# Kinetic energy density in the local spin frame and the meta-GGA input

## 1. Premises and conventions

I work with a Slater determinant of orthonormal two-component spinors $\psi_i(\mathbf r)$, each with occupation one. The densities I need are

$$
n=\sum_i\psi_i^\dagger\psi_i,\qquad
\tau=\frac12\sum_i\sum_k|\partial_k\psi_i|^2,\qquad
j_k=\operatorname{Im}\sum_i\psi_i^\dagger\partial_k\psi_i ,
$$

where $k=x,y,z$ and $|\partial_k\psi|^2=(\partial_k\psi)^\dagger(\partial_k\psi)$. In this convention $\tau$ becomes an energy density after multiplication by $\hbar^2/m_e$, and $\mathbf j$ becomes the paramagnetic particle current after multiplication by $\hbar/m_e$.

My further premises are:

- The state is fully polarised at each point: all occupied spinors share one spin factor, $\psi_i=\varphi_i(\mathbf r)\,\xi(\mathbf r)$ with $\xi^\dagger\xi=1$.
- The local spin direction is $\hat{\mathbf m}=\xi^\dagger\boldsymbol\sigma\xi$, a unit vector.
- The functions $\varphi_i$ and $\xi$ are continuously differentiable, and $n>0$ in the region considered.

A single spinor is the case of one function, $\varphi=\sqrt n\,e^{i\chi}$. I also use the von Weizsäcker density $\tau_W=|\nabla n|^2/(8n)$.

## 2. The gradient of the spin factor

At each point I complete $\xi$ to an orthonormal basis with a second unit spinor $\xi_\perp$. This pair is the local spin frame. In it,

$$
\partial_k\xi=i a_k\,\xi+b_k\,\xi_\perp ,\qquad a_k=\operatorname{Im}\xi^\dagger\partial_k\xi .
$$

The coefficient of $\xi$ is purely imaginary because $\partial_k(\xi^\dagger\xi)=2\operatorname{Re}\xi^\dagger\partial_k\xi=0$.

To find $|b_k|^2$ I use the projector $P=\xi\xi^\dagger=\frac12(1+\hat{\mathbf m}\cdot\boldsymbol\sigma)$ and differentiate it in both forms. The first form gives

$$
\partial_kP=b_k\,\xi_\perp\xi^\dagger+b_k^*\,\xi\xi_\perp^\dagger ,
$$

since the terms $+ia_kP$ and $-ia_kP$ cancel. Hence $\operatorname{Tr}(\partial_kP)^2=2|b_k|^2$. The second form gives $\partial_kP=\frac12\partial_k\hat{\mathbf m}\cdot\boldsymbol\sigma$. With $\operatorname{Tr}\sigma_a\sigma_b=2\delta_{ab}$ its square has trace $\frac12|\partial_k\hat{\mathbf m}|^2$. Equating the two traces,

$$
|b_k|^2=\tfrac14|\partial_k\hat{\mathbf m}|^2 .
$$

So the component of $\partial_k\xi$ along $\xi$ acts as a vector potential $a_k$, while the component that leaves the local spin direction measures the texture.

## 3. One spinor

For $\psi=\sqrt n\,e^{i\chi}\xi$ the product rule gives

$$
\partial_k\psi=e^{i\chi}\Big\{\big[\partial_k\sqrt n+i\sqrt n(\partial_k\chi+a_k)\big]\xi+\sqrt n\,b_k\,\xi_\perp\Big\}.
$$

The projection on $\psi$ yields the current,

$$
j_k=\operatorname{Im}\psi^\dagger\partial_k\psi=n(\partial_k\chi+a_k).
$$

The two spin components are orthogonal, so the squared norm is a sum of squares:

$$
|\partial_k\psi|^2=(\partial_k\sqrt n)^2+n(\partial_k\chi+a_k)^2+n|b_k|^2 .
$$

I now insert $(\partial_k\sqrt n)^2=(\partial_kn)^2/(4n)$, replace the bracket by $j_k/n$, use the result for $|b_k|^2$, sum over $k$ and halve:

$$
\boxed{\;\tau=\tau_W+\frac{|\mathbf j|^2}{2n}+\frac n8|\nabla\hat{\mathbf m}|^2\;},\qquad
|\nabla\hat{\mathbf m}|^2=\sum_k|\partial_k\hat{\mathbf m}|^2 .
$$

The split between $\chi$ and the phase of $\xi$ is arbitrary. Sending $\xi\to e^{i\beta}\xi$ and $\chi\to\chi-\beta$ changes $a_k$ by $+\partial_k\beta$ and $\partial_k\chi$ by $-\partial_k\beta$. Each term in the box therefore keeps its value.

## 4. What U(1) invariance fixes

Let $\psi_i\to e^{i\Lambda(\mathbf r)}\psi_i$ for all $i$. This step holds for any set of spinors, without the premise of full polarisation. Then $\partial_k\psi_i\to e^{i\Lambda}(\partial_k\psi_i+i\,\partial_k\Lambda\,\psi_i)$, and

$$
\mathbf j\to\mathbf j+n\nabla\Lambda,\qquad
\tau\to\tau+\mathbf j\cdot\nabla\Lambda+\tfrac12n|\nabla\Lambda|^2 .
$$

Expanding the square of the new current gives

$$
\frac{|\mathbf j+n\nabla\Lambda|^2}{2n}=\frac{|\mathbf j|^2}{2n}+\mathbf j\cdot\nabla\Lambda+\tfrac12n|\nabla\Lambda|^2 .
$$

The increments agree, so

$$
\tilde\tau=\tau-\frac{|\mathbf j|^2}{2n}
$$

is U(1) invariant. The direction $\hat{\mathbf m}$ does not change under a common phase, so the texture term is U(1) invariant by itself. U(1) invariance thus leaves open whether the texture term stays in the input. For one spinor $\tilde\tau-\tau_W=\frac n8|\nabla\hat{\mathbf m}|^2$, which is positive wherever the spin direction varies. To decide the matter I need the behaviour under local spin rotations.

## 5. Several electrons in a common spin texture

For $\psi_i=\varphi_i\xi$,

$$
\partial_k\psi_i=(\partial_k\varphi_i+ia_k\varphi_i)\,\xi+\varphi_ib_k\,\xi_\perp .
$$

I define the spatial quantities

$$
\tau_\varphi=\frac12\sum_i|\nabla\varphi_i|^2,\qquad
\mathbf j_\varphi=\operatorname{Im}\sum_i\varphi_i^*\nabla\varphi_i .
$$

Expanding the squares and summing over $i$,

$$
\tau=\tau_\varphi+\mathbf a\cdot\mathbf j_\varphi+\tfrac12n|\mathbf a|^2+\tfrac n8|\nabla\hat{\mathbf m}|^2,\qquad
\mathbf j=\mathbf j_\varphi+n\mathbf a .
$$

Since $|\mathbf j|^2/(2n)=|\mathbf j_\varphi|^2/(2n)+\mathbf a\cdot\mathbf j_\varphi+\frac12n|\mathbf a|^2$, the potential $\mathbf a$ drops out of

$$
\boxed{\;\tau_{\rm loc}\equiv\tau-\frac{|\mathbf j|^2}{2n}-\frac n8|\nabla\hat{\mathbf m}|^2
=\tau_\varphi-\frac{|\mathbf j_\varphi|^2}{2n}\;}.
$$

The right-hand side contains no $\xi$. A local spin rotation $\psi_i\to U(\mathbf r)\psi_i$, with $U$ a differentiable SU(2) matrix, replaces $\xi$ by $U\xi$ and leaves every $\varphi_i$ as it was. Within the fully polarised class $\tau_{\rm loc}$ is therefore invariant under local phases and local spin rotations. In contrast, $\tilde\tau$ changes when $U$ turns a uniform spin direction into a varying one.

### Why the exchange energy asks for this invariance

With the density matrix $\gamma(\mathbf r,\mathbf r')=\sum_i\psi_i(\mathbf r)\psi_i^\dagger(\mathbf r')$, the exchange energy of the determinant is

$$
E_x=-\frac{e^2}{8\pi\varepsilon_0}\iint\frac{\operatorname{Tr}[\gamma(\mathbf r,\mathbf r')\gamma(\mathbf r',\mathbf r)]}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
$$

Here $\gamma=g(\mathbf r,\mathbf r')\,\xi(\mathbf r)\xi^\dagger(\mathbf r')$ with $g=\sum_i\varphi_i(\mathbf r)\varphi_i^*(\mathbf r')$. The spin factors contract to one in the trace, which leaves $|g(\mathbf r,\mathbf r')|^2$. The exchange energy is thus the same for every texture $\xi$ at fixed $\varphi_i$. An exchange functional of $n$, $\nabla n$ and $\tau_{\rm loc}$ inherits this property, because none of its arguments depends on $\xi$.

## 6. Indicators of a common orbital shape

I compare with the uniform fully polarised gas. Its spatial orbitals are plane waves with $|\mathbf k|\le k_F$, one electron per state, so

$$
n=\int_{|\mathbf k|\le k_F}\frac{d^3k}{(2\pi)^3}=\frac{k_F^3}{6\pi^2},\qquad
\tau_u=\int_{|\mathbf k|\le k_F}\frac{d^3k}{(2\pi)^3}\frac{k^2}{2}=\frac{k_F^5}{20\pi^2}=\frac3{10}k_F^2n .
$$

Eliminating $k_F$ gives $\tau_u=\frac3{10}(6\pi^2)^{2/3}n^{5/3}$. With this reference I define three indicators:

$$
\alpha_0=\frac{\tau-\tau_W}{\tau_u},\qquad
\alpha_1=\frac{\tilde\tau-\tau_W}{\tau_u},\qquad
\alpha_2=\frac{\tau_{\rm loc}-\tau_W}{\tau_u}.
$$

For one spinor the boxed formula of section 3 gives $\alpha_2=0$ for any current and texture, whereas

$$
\alpha_1=\frac{n|\nabla\hat{\mathbf m}|^2}{8\tau_u}.
$$

I also want to know what a zero of $\alpha_2$ implies. Since $\sum_i\varphi_i^*\partial_k\varphi_i=\frac12\partial_kn+i\,j_{\varphi,k}$, the Cauchy–Schwarz inequality reads

$$
\tfrac14(\partial_kn)^2+j_{\varphi,k}^2\le n\sum_i|\partial_k\varphi_i|^2 .
$$

Summing over $k$ and dividing by $2n$ gives $\tau_W+|\mathbf j_\varphi|^2/(2n)\le\tau_\varphi$, that is, $\alpha_2\ge0$. Equality requires $\partial_k\varphi_i=c_k\varphi_i$ with the same $c_k$ for all $i$.

Suppose equality holds throughout a connected open region. Along any path from $\mathbf r_0$ to $\mathbf r$ in it, all $\varphi_i$ obey the same linear first-order equation, so $\varphi_i(\mathbf r)=\varphi_i(\mathbf r_0)\,G(\mathbf r)$ with a common $G$. All occupied orbitals then have one spatial shape in the region. Conversely, one common shape gives equality. Within my premises, $\alpha_2=0$ throughout a connected open region means exactly that all occupied orbitals are proportional to one common spatial function there.

## 7. The texture term and the spin current

The spin current is the vector in spin space

$$
\mathbf J_k=\operatorname{Im}\sum_i\psi_i^\dagger\boldsymbol\sigma\,\partial_k\psi_i .
$$

Let $\mathbf w=\xi^\dagger\boldsymbol\sigma\xi_\perp$. For $\hat{\mathbf m}=\hat{\mathbf z}$, $\xi=(1,0)^T$ and $\xi_\perp=(0,1)^T$ I have $\mathbf w=(1,-i,0)$ and $\hat{\mathbf m}\times\mathbf w=i\mathbf w$. This relation is linear in $\mathbf w$, hence independent of the phases of the two spinors, and it is covariant under rotations, so it holds for every $\hat{\mathbf m}$.

Differentiating $\hat{\mathbf m}=\xi^\dagger\boldsymbol\sigma\xi$ gives $\partial_k\hat{\mathbf m}=2\operatorname{Re}(b_k\mathbf w)$. Therefore

$$
\hat{\mathbf m}\times\partial_k\hat{\mathbf m}=2\operatorname{Re}(ib_k\mathbf w)=-2\operatorname{Im}(b_k\mathbf w).
$$

Inserting $\partial_k\psi_i$ from section 5 into $\mathbf J_k$,

$$
\mathbf J_k=j_k\hat{\mathbf m}-\frac n2\,\hat{\mathbf m}\times\partial_k\hat{\mathbf m}.
$$

The two parts are perpendicular, and $|\hat{\mathbf m}\times\partial_k\hat{\mathbf m}|=|\partial_k\hat{\mathbf m}|$ because $\hat{\mathbf m}$ has unit length. Hence

$$
\frac1{2n}\sum_k|\mathbf J_k|^2=\frac{|\mathbf j|^2}{2n}+\frac n8|\nabla\hat{\mathbf m}|^2 .
$$

The texture term is the contribution to this sum from the part of the spin current transverse to $\hat{\mathbf m}$. The full square already contains the charge-current term, so I can write

$$
\tau_{\rm loc}=\tau-\frac1{2n}\sum_k|\mathbf J_k|^2 .
$$

Subtracting $|\mathbf j|^2/(2n)$ as well would remove that term twice.

## 8. Conical spin spiral in an electron gas

I take a spiral with wave number $q$ along $z$ and cone angle $\theta$:

$$
\xi=\begin{pmatrix}e^{-iqz/2}\cos(\theta/2)\\ e^{iqz/2}\sin(\theta/2)\end{pmatrix},\qquad
\hat{\mathbf m}=(\sin\theta\cos qz,\ \sin\theta\sin qz,\ \cos\theta).
$$

Direct differentiation gives $a_z=-\frac q2\cos\theta$ and $|\nabla\hat{\mathbf m}|^2=q^2\sin^2\theta$.

The determinant contains $\psi_{\mathbf k}=V^{-1/2}e^{i\mathbf k\cdot\mathbf r}\xi(z)$ for $|\mathbf k|\le k_F$, in a periodic box of volume $V$ whose length along $z$ is a multiple of $4\pi/q$. I then let the box grow. This determinant is a prescribed state of the model. Its density is uniform, so $\tau_W=0$. The Fermi sphere is centred at zero, so $\mathbf j_\varphi=0$ and $\tau_\varphi=\tau_u$. Section 5 gives

$$
j_z=-\frac{nq}{2}\cos\theta,\qquad
\tau=\tau_u+\frac{nq^2}{8}\cos^2\theta+\frac{nq^2}{8}\sin^2\theta .
$$

The second term is $|\mathbf j|^2/(2n)$ and the third is the texture term. Dividing by $\tau_u=\frac3{10}k_F^2n$,

$$
\alpha_0=1+\frac5{12}\frac{q^2}{k_F^2},\qquad
\alpha_1=1+\frac5{12}\frac{q^2}{k_F^2}\sin^2\theta,\qquad
\alpha_2=1 .
$$

For comparison I take a single spinor $\sqrt{n(\mathbf r)}\,\xi(z)$ and evaluate it at a point where its density equals that of the gas. It has the same $\mathbf j$, texture term and $\tau_u$ there, so each of its indicators is the gas value minus one.

### Numbers

My model gas has free-electron mass, an assumed density of 10¹⁸ cm$^{-3}$, an assumed spiral period $2\pi/q$ of 20 nm and an assumed cone angle of 60°. These give $k_F$ = 0.390 nm$^{-1}$ and $q$ = 0.314 nm$^{-1}$.

With the factor $\hbar^2/m_e$ restored, the contributions to the kinetic energy per electron are:

| Contribution | Energy per electron (meV) |
|---|---|
| uniform polarised gas, $\tau_u/n$ | 3.47 |
| current, $\lvert\mathbf j\rvert^2/(2n^2)$ | 0.235 |
| texture, $\lvert\nabla\hat{\mathbf m}\rvert^2/8$ | 0.705 |

The indicators follow by division:

| Indicator | Spiral gas | One spinor at the same $n$ |
|---|---|---|
| $\alpha_0$, nothing removed | 1.27 | 0.271 |
| $\alpha_1$, current removed | 1.20 | 0.203 |
| $\alpha_2$, current and texture removed | 1 | 0 |

Removing the current term alone leaves an error of 0.203 in both columns. Removing the texture term as well restores the value 1 of the uniform polarised gas and the value 0 of a single electron.

The plot below shows the three indicators of the spiral gas against the cone angle $\theta$, with the density held at 10¹⁸ cm$^{-3}$ and the spiral period at 20 nm. At both ends of the range the spin direction is uniform and $\alpha_1$ coincides with $\alpha_2$; in the middle, where the spiral is planar and carries no current, $\alpha_1$ reaches $\alpha_0$. Only $\alpha_2$ keeps the value of the uniform polarised gas at every cone angle.

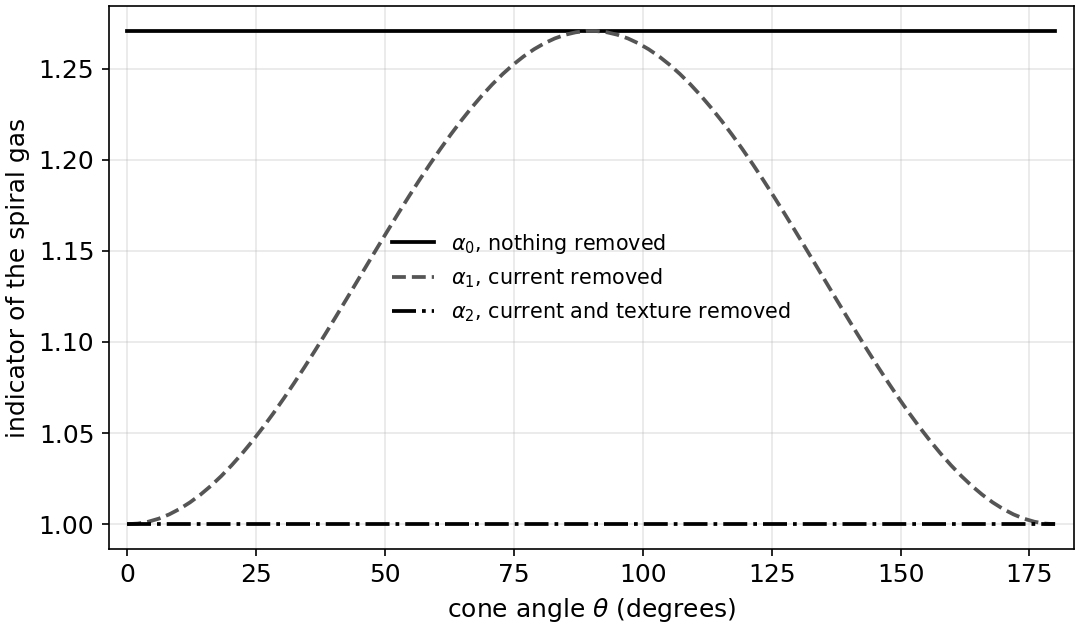

